# GaP growth flux: a wrong exponent and its repair

**Model.** I grow GaP from trimethylgallium and phosphine at $T$ = 1050 K. The gases are ideal, the metal precursor decomposes completely to Ga vapour, and pure GaP, the sole condensed phase, is in equilibrium with the gas touching it. Phosphine in large excess fixes the tetramer pressure at an assumed $p_4$ = 100 Pa. The steady flux is

$$J=h\,(p_{\rm in}-p_s),\qquad h=\frac{k_m}{k_BT},$$

with gallium feed $p_{\rm in}$ = 1 Pa, interface gallium pressure $p_s$, and an assumed transfer velocity $k_m$ = 0.1 m/s. For

$$\mathrm{GaP(s)\rightleftharpoons Ga(g)+\tfrac14P_4(g)}$$

I assume $K=e^{-\Delta G^\circ/RT}$ = 1 × 10⁻⁹ at standard pressure $p^\circ$ = 1 × 10⁵ Pa. All results are this model's.

## The attempt (wrong)

I take the tetramer constant and write the dimer's exponent:

$$\frac{p_s^{\rm w}}{p^\circ}\left(\frac{p_4}{p^\circ}\right)^{1/2}=K.\qquad\text{(1, wrong)}$$

This gives $p_s^{\rm w}$ = 0.00316 Pa, the feed below which the crystal would evaporate, and a wrong flux $J^{\rm w}$ = 6.876 × 10¹⁴ cm⁻² s⁻¹.

## The symptom

I redo the sum with a standard pressure $p^{\circ\prime}$ = 1 Pa. Each standard gas potential shifts by $RT\ln(p^{\circ\prime}/p^\circ)$, and the reaction releases 5/4 mol of gas, so

$$K'=K\,(p^\circ/p^{\circ\prime})^{5/4}.$$

Equation (1) now gives 1.78 × 10⁻⁴ Pa, smaller by a factor of 17.8. A physical pressure cannot depend on my choice of standard state.

## The faulty line

In (1) the exponents sum to 3/2, whereas $K$ belongs to a reaction whose gas coefficients sum to 5/4. The exponent 1/2 requires the dimer pressure $p_2$ and the dimer's own constant. With $\mathrm{P_4\rightleftharpoons2P_2}$ in equilibrium and $K_d=p_2^2/(p_4p^\circ)$, that constant is $KK_d^{1/4}$.

## The mended derivation

Local equilibrium means $\mu_{\rm GaP}=\mu_{\rm Ga}+\tfrac14\mu_{\rm P_4}$. Inserting $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$ for both gases, I get

$$p_s\,p_4^{1/4}=K\,(p^\circ)^{5/4}\equiv K_p.$$

$K_p$ is independent of the standard pressure, and both choices give $p_s$ = 5.62 × 10⁻⁴ Pa. The flux is

$$\boxed{J=h\left(p_{\rm in}-\frac{K_p}{p_4^{1/4}}\right)=hp_{\rm in}(1-r)},\qquad r=\frac{K_p}{p_{\rm in}\,p_4^{1/4}}.$$

For $r\ll1$, metal supply alone sets the flux, $J\simeq hp_{\rm in}$. Here $r$ = 5.62 × 10⁻⁴, so the condition holds.

## Size of the error

The slip multiplies the interface pressure, and hence the growth threshold, by $f=(p^\circ/p_4)^{1/4}$ = 5.62. The relative flux error is

$$\frac{J^{\rm w}-J}{J}=-\frac{(f-1)\,r}{1-r}.$$

| $p_{\rm in}$ (Pa) | $J$ (cm⁻² s⁻¹) | $J^{\rm w}$ (cm⁻² s⁻¹) | Error (%) |
|---|---|---|---|
| 1 | 6.894 × 10¹⁴ | 6.876 × 10¹⁴ | −0.260 |
| 0.01 | 6.51 × 10¹² | 4.72 × 10¹² | −27.5 |
| 0.002 | 9.92 × 10¹¹ | −8.02 × 10¹¹ | −181 |

At my original feed the flux error is below one percent, because both $r$ and $fr$ are small. It grows as the feed falls towards $p_s$. For $p_s<p_{\rm in}<p_s^{\rm w}$, as in the last row, the sign is wrong: I would predict evaporation where the model crystal grows.

The slip moves the growth threshold from $p_s$ = 5.62 × 10⁻⁴ Pa to $p_s^{\rm w}$ = 0.00316 Pa, as the plot of both fluxes against the feed shows at fixed $T$ = 1050 K, $p_4$ = 100 Pa and $k_m$ = 0.1 m/s. The lines share the slope $h$, so the wrong flux lies too low by a constant $h(p_s^{\rm w}-p_s)$ = 1.79 × 10¹² cm⁻² s⁻¹. Between the two thresholds this offset reverses the sign, while at larger feeds it is an ever smaller fraction of $J$.

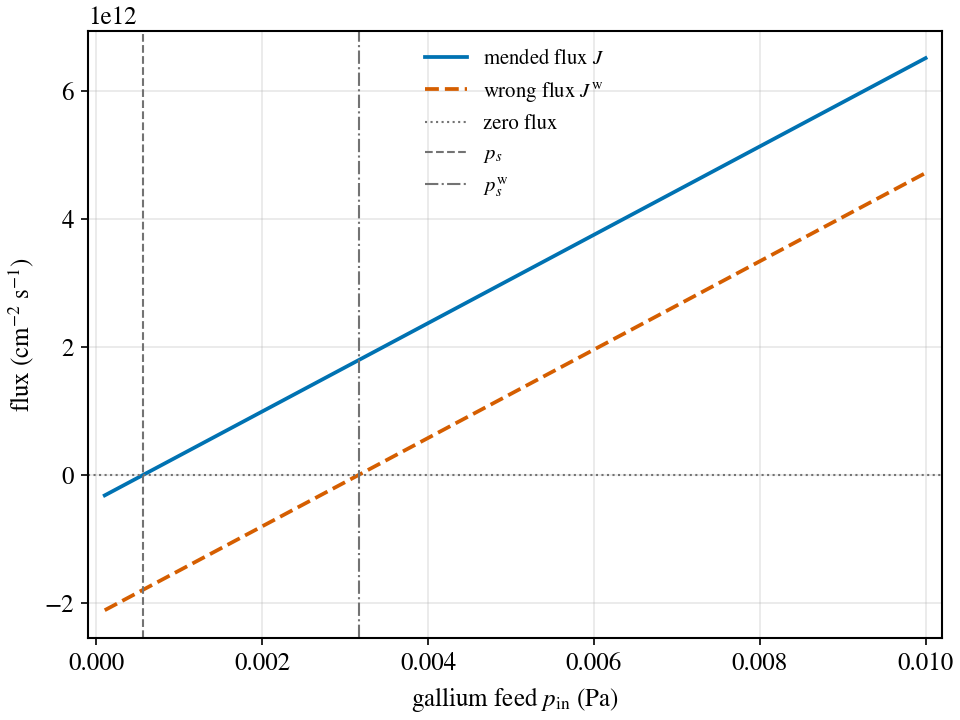

